# Reading a fractal exponent and a slit count from a sodium beam

A sodium beam crosses a grating with an unknown number $N$ of identical slits. Four numbers taken from the density behind it will yield the exponent of its spatial spectrum, the slit number and the coherent share of the detected atoms. Each pause asks you to predict the next step before reading it.

## 1. The setting and the data

The grating has period $d=$ 100 nm, and each slit is open over $d/2$. Atoms of mass $m=$ 22.99 u move forward at one speed $v=$ 1000 m/s, so distance and flight time are related by $z=vt$. The transverse motion is free and one-dimensional. Just behind the grating the wave is $\psi_0=1$ in the slits and $\psi_0=0$ elsewhere.

For an infinite grating, write

$$\psi(x,t)=\sum_n c_n\,e^{2\pi i n x/d}\,e^{-2\pi i n^2\tau},\qquad \tau=\frac tT,\qquad T=\frac{2md^2}{h}.$$

The phase follows from the kinetic energy $(2\pi\hbar n/d)^2/2m$. At $\tau=1$ every phase factor is 1 and the initial wave returns. Here $T=$ 1.15 µs, and the revival distance is $L=vT=$ 1.15 mm.

The density is scanned over the whole pattern, and its Fourier component at $k_q=2\pi q/d$ is divided by the total count. The squared modulus of this ratio is averaged uniformly over distances from $L-L/(4q)$ to $L+L/(4q)$. The mean is called $P_q$. The values below were made for this exercise and rounded as data are.

| order $q$ | half-width of window, µm | $P_q$, % |
|---|---|---|
| 4 | 72.0 | 0.765 |
| 8 | 36.0 | 0.139 |
| 12 | 24.0 | 0.0408 |
| 16 | 18.0 | 0.0140 |

Each value has an independent relative standard error $\epsilon=$ 1 %. A fraction $V$ of the detected atoms belongs to the coherent pattern. The others form a background without components at the $k_q$. Both $V$ and $N$ are unknown.

## 2. What a finite grating does to the spectrum

**Predict:** the density component at wavenumber $k$ compares the initial wave with a shifted copy of itself. How does the shift depend on $k$ and $t$?

Free motion gives the position operator $\hat x(t)=\hat x+\hat p t/m$. Since $[\hat x,\hat p]$ is a number,

$$e^{-ik\hat x(t)}=e^{-ik\hat x/2}\,e^{-ikt\hat p/m}\,e^{-ik\hat x/2}.$$

The middle factor displaces a wave by $s=\hbar kt/m$. Taking the expectation value in $\psi_0$ and centring the integration variable gives

$$R(k,t)=\int|\psi(x,t)|^2e^{-ikx}dx=\int\psi_0^*\!\left(X+\tfrac s2\right)\psi_0\!\left(X-\tfrac s2\right)e^{-ikX}dX .$$

At $k=k_q$ the shift is $s=2q\tau d$. Split it into an integer and a remainder,

$$2q\tau=j+\sigma,\qquad |\sigma|\le\tfrac12 .$$

**Predict:** of the $N$ slits, how many find a partner in the shifted copy?

For $|j|<N$ there are $N-|j|$ pairs. Each pair overlaps over a width $(\tfrac12-|\sigma|)d$. The overlap centres are spaced by $d$, so at $k_q$ all pairs contribute with the same phase. Their common sign is $(-1)^{qj}$. With $R(0)=Nd/2$, the ratio for the coherent atoms is

$$r_q=(-1)^{qj}\left(1-\frac{|j|}{N}\right)\frac{2}{\pi q}\sin\!\left[\pi q\left(\tfrac12-|\sigma|\right)\right].$$

The distance window in the table makes $2q\tau$ run from $2q-\tfrac12$ to $2q+\tfrac12$. Thus $j=2q$ throughout, while $\sigma$ covers its whole interval. The mean of the squared sine is $\tfrac12$ for every integer $q\ge1$. Including the background,

$$P_q=\frac{2V^2}{\pi^2}\,q^{-2}\left(1-\frac{2q}{N}\right)^2,\qquad 2q<N.$$

The factor $q^{-2}$ comes from the sharp slit edges, and the bracket comes from the finite slit number.

## 3. From an exponent to a dimension

Let $N\to\infty$ and $V=1$. Inserting $\sigma=2q\tau-j$ into the squared sine gives, at any fixed time,

$$r_q^2=\frac{2}{\pi^2q^2}\left[1-(-1)^q\cos(4\pi q^2\tau)\right].$$

For irrational $\tau$, Weyl's equidistribution theorem makes the average of the oscillating term over many orders tend to zero. The averaged spectrum then falls as $q^{-\beta}$ with $\beta=2$, the same law as in the window mean.

**Predict:** if the power falls as $q^{-\beta}$, how does a typical density change over a small distance $\delta$ scale?

For $1<\beta<3$, summing the power weighted by $2-2\cos(2\pi q\delta/d)$ gives a mean-square change proportional to $\delta^{\beta-1}$. Now adopt Berry's random-phase premise: the phases act as random ones, so that typical changes scale as the root-mean-square change, $\delta^{H}$ with $H=(\beta-1)/2$. Covering the graph over a fixed interval with boxes of side $\delta$ takes of order $\delta^{-1}$ columns with $\delta^{H-1}$ boxes each. Hence

$$D=2-H=\frac{5-\beta}{2}.$$

For $\beta=2$ this gives $D=3/2$. The premise is adopted for almost every $\tau$, that is, for all but a set of measure zero that contains the rationals.

**Predict:** could the mean-square change alone establish $D=3/2$?

It could not. Divide the density by its mean and average over $x$ and over one revival. The spectrum $2/(\pi^2q^2)$ gives the mean-square change

$$M(y)=8y(1-y),\qquad y=\delta/d,\quad 0\le y\le1 .$$

The initial step pattern takes the values 0 and 2. Over a distance $yd$ with $y\le\tfrac12$ it changes at a fraction $2y$ of positions, so its mean-square change is $8y$. The leading terms agree, yet the step pattern consists of flat pieces.

The same distinction applies at every rational time $\tau=a/b$. The factor $e^{-2\pi i n^2a/b}$ is periodic in $n$ with period $b$, so it is a finite sum of factors $e^{-2\pi i n\ell/b}$. The wave is therefore a finite sum of copies of $\psi_0$ shifted by $\ell d/b$, and the density is piecewise constant. Its phases are ordered, and the random-phase premise does not apply.

## 4. The same rule along other lines

**Predict:** at the centre of a slit, the density is followed in time instead of space. Will its graph be rougher or smoother?

For odd $n$, $|c_n|=1/(\pi|n|)$. The other coefficients vanish except $c_0=\tfrac12$. At $x=0$ the terms $n$ and $-n$ add, giving power proportional to $n^{-2}$ at frequencies proportional to $n^2$. Neighbouring frequencies are separated by an amount proportional to $n$. The power per unit frequency $\Omega$ is thus proportional to $n^{-3}$, or $\Omega^{-3/2}$. In the density, the products with $c_0$ carry this law. Products with another fixed partner $n'$ carry it too, with summable weights proportional to $n'^{-2}$. Under the random-phase premise, $\beta=3/2$ and $D=7/4$: the graph is rougher in time.

Now follow the line $x=2\tau d$, which starts at a slit centre and runs in the direction of first-order diffraction. The phase contains $n^2-2n=(n-1)^2-1$, so the terms $n=1+2\ell$ and $n=1-2\ell$ share a frequency. Their coefficients combine to

$$\frac{(-1)^\ell}{\pi}\left(\frac1{1+2\ell}+\frac1{1-2\ell}\right)=\frac{(-1)^\ell}{\pi}\,\frac{2}{1-4\ell^2}.$$

The parts of order $1/\ell$ cancel. The power falls as $\ell^{-4}$, and per unit frequency as $\ell^{-5}$, or $\Omega^{-5/2}$. The same rule and premise give $\beta=5/2$ and $D=5/4$ on this special diagonal.

## 5. Inferring the exponent without assuming it

Return to the data and leave the exponent free:

$$P_q=A\,q^{-\beta}\left(1-\frac{2q}{N}\right)^2 .$$

**Predict:** which combination of the values at $q=4,8,16$ contains neither $A$ nor $\beta$?

The orders form a geometric sequence. With $u=8/N$,

$$g=\frac{\sqrt{P_4P_{16}}}{P_8}=\frac{(1-u)(1-4u)}{(1-2u)^2}=1-\frac{u}{(1-2u)^2}.$$

Set $\kappa=1-g$. The last fraction rises from 0 to 1 as $u$ goes from 0 to $\tfrac14$, so $0<\kappa<1$ fixes one solution in this interval:

$$u=\frac{1+4\kappa-\sqrt{1+8\kappa}}{8\kappa}.$$

The data give $g=$ 0.7445, $u=$ 0.1357 and a first estimate $N=$ 59.0. The ratio of the first two powers then yields

$$\beta=\frac1{\ln2}\ln\!\left[\frac{P_4}{P_8}\left(\frac{1-2u}{1-u}\right)^2\right]=\text{1.968},$$

and therefore $D=$ 1.516.

## 6. How the errors carry through

Let $\epsilon_1,\epsilon_2,\epsilon_3$ be the relative errors of $P_4,P_8,P_{16}$.

**Predict:** what happens to $N$ and $\beta$ if all three powers are too large by the same small factor?

Differentiating $\ln g$ gives

$$\frac{\delta g}{g}=\frac{\eta}{2},\qquad \eta=\epsilon_1-2\epsilon_2+\epsilon_3 .$$

A common factor makes $\eta=0$. It also leaves $P_4/P_8$ unchanged, so neither $N$ nor $\beta$ moves. For independent errors, use

$$\frac{d}{du}\frac{u}{(1-2u)^2}=\frac{1+2u}{(1-2u)^3}.$$

It follows that

$$\delta u=-a\eta,\qquad a=\frac g2\,\frac{(1-2u)^3}{1+2u},\qquad \frac{\delta N}{N}=\frac au\,\eta .$$

The variance of $\eta$ is $6\epsilon^2$, so to first order

$$\sigma_N=N\,\frac au\,\sqrt6\,\epsilon=\text{1.2}.$$

For the exponent, the direct error and the error through $u$ must be added before squaring, because they share the same data:

$$\delta\beta=\frac{(1+B)\epsilon_1-(1+2B)\epsilon_2+B\epsilon_3}{\ln2},\qquad B=\frac{2a}{(1-u)(1-2u)} .$$

Thus

$$\sigma_\beta=\frac{\epsilon}{\ln2}\sqrt{2+6B+6B^2}=\text{0.032},\qquad \sigma_D=\frac{\sigma_\beta}{2}=\text{0.016} .$$

The inferred exponent lies within two standard errors of 2, and the inferred dimension lies equally close to $3/2$ on its own scale. The step from $\beta$ to $D$ still rests on the random-phase premise; $\sigma_D$ carries the data errors through it.

## 7. A sharper slit count

The data agree with the derived exponent at this level. Now impose $\beta=2$ and use the full model of section 2.

**Predict:** which plot of the data becomes a straight line?

Multiplying the square root of the power by $q$ gives

$$Y_q=q\sqrt{P_q}=\frac{\sqrt2\,V}{\pi}\left(1-\frac{2q}{N}\right).$$

The intercept determines $V$, and the zero of the line lies at $q=N/2$. Use the outer orders 4 and 16, and define $\rho=Y_{16}/Y_4$. Solving the two equations gives

$$N=\frac{8(4-\rho)}{1-\rho},\qquad V=\frac{\pi}{3\sqrt2}\,(4Y_4-Y_{16}).$$

The relative error of each $Y_q$ is half that of $P_q$. Hence $\sigma_\rho=\rho\epsilon/\sqrt2$, and differentiation yields

$$\sigma_N=\frac{24\,\rho\,\epsilon}{\sqrt2\,(1-\rho)^2},\qquad \sigma_V=\frac{\pi\epsilon}{6\sqrt2}\sqrt{16Y_4^2+Y_{16}^2}.$$

The results are

| quantity | estimate | standard error |
|---|---|---|
| $N$ | 60.3 | 0.436 |
| $V$ | 0.896 | 0.00523 |

The error of $N$ is smaller than in section 6, because the exponent no longer has to be drawn from the same data. A slit number is an integer, and the nearest one is 60. It lies within one standard error. The next larger integer lies 1.6 standard errors from the estimate, so the inference favours 60 without excluding its neighbour with certainty.

**Predict:** which entries of the data table can now test the line?

Orders 8 and 12 were not used to draw it. Their measured powers divided by the predicted ones are 1.013 and 0.9964. Both ratios differ from 1 by less than $2\epsilon$.

The points for orders 8 and 12 lie close to the straight line drawn through orders 4 and 16, and the extended line reaches zero at $q=N/2=$ 30.2. Plotted is $Y_q$ against the order $q$, with the line fixed by the estimates $N=$ 60.3 and $V=$ 0.896.

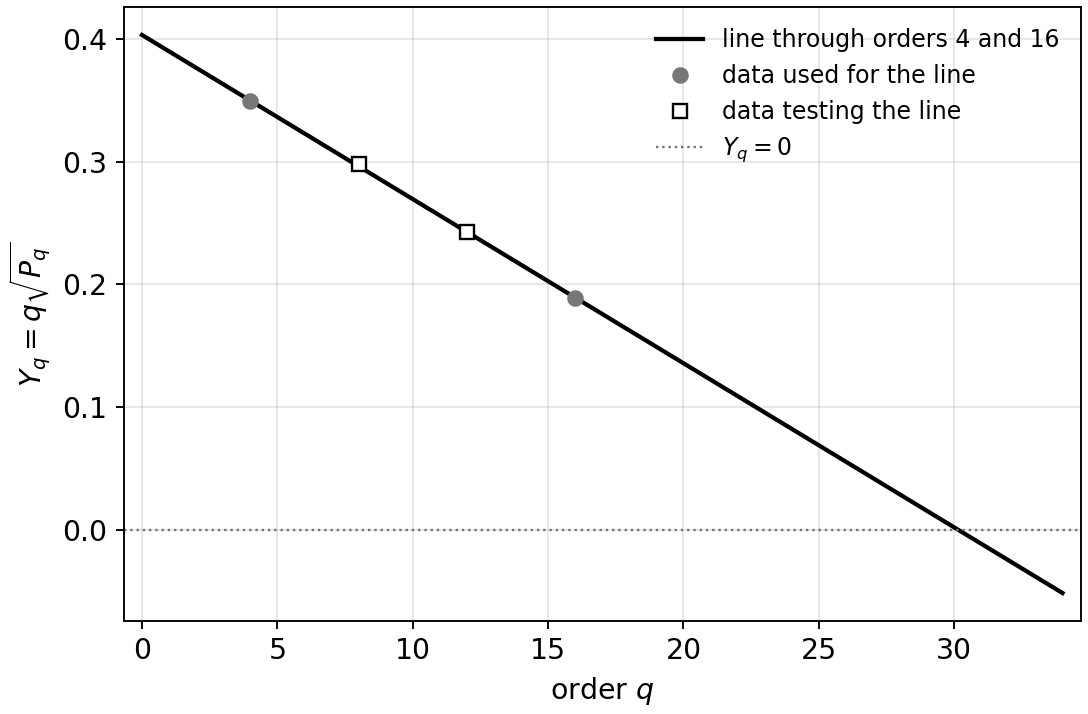

A common relative error $c$ in all powers leaves $\rho$ and $N$ unchanged, but changes $V$ by the relative amount $c/2$ to first order. The slit count is therefore protected from an error of overall power scale, while the coherent fraction is not.

## 8. What the inferred dimension belongs to

**Predict:** does the density behind this finite grating have a graph of dimension $3/2$ down to arbitrarily small scales?

The extent of $\psi_0$ from the first to the last slit edge is $(N-\tfrac12)d$. Once the shift $s=\hbar|k|t/m$ exceeds it, the two copies no longer overlap and $R(k,t)=0$. At $\tau=1$ the shortest spatial period in the density is

$$\Lambda=\frac{2d}{N-\tfrac12}=\text{3.36}\ \text{nm},$$

where the integer 60 has been used. A density whose spectrum has such an upper bound is smooth. Its graph over a finite interval has finite length and dimension 1.

This holds at every $t>0$ for finite $N$. At fixed $\tau>0$ the bound on $k$ grows in proportion to $N-\tfrac12$, and it disappears as $N\to\infty$. The inferred $D$ is thus the dimension of that limiting density at almost every time, obtained from the part of the spectrum that the finite grating still transmits. Dividing out the overlap factor $(1-2q/N)^2$ is what connects the two.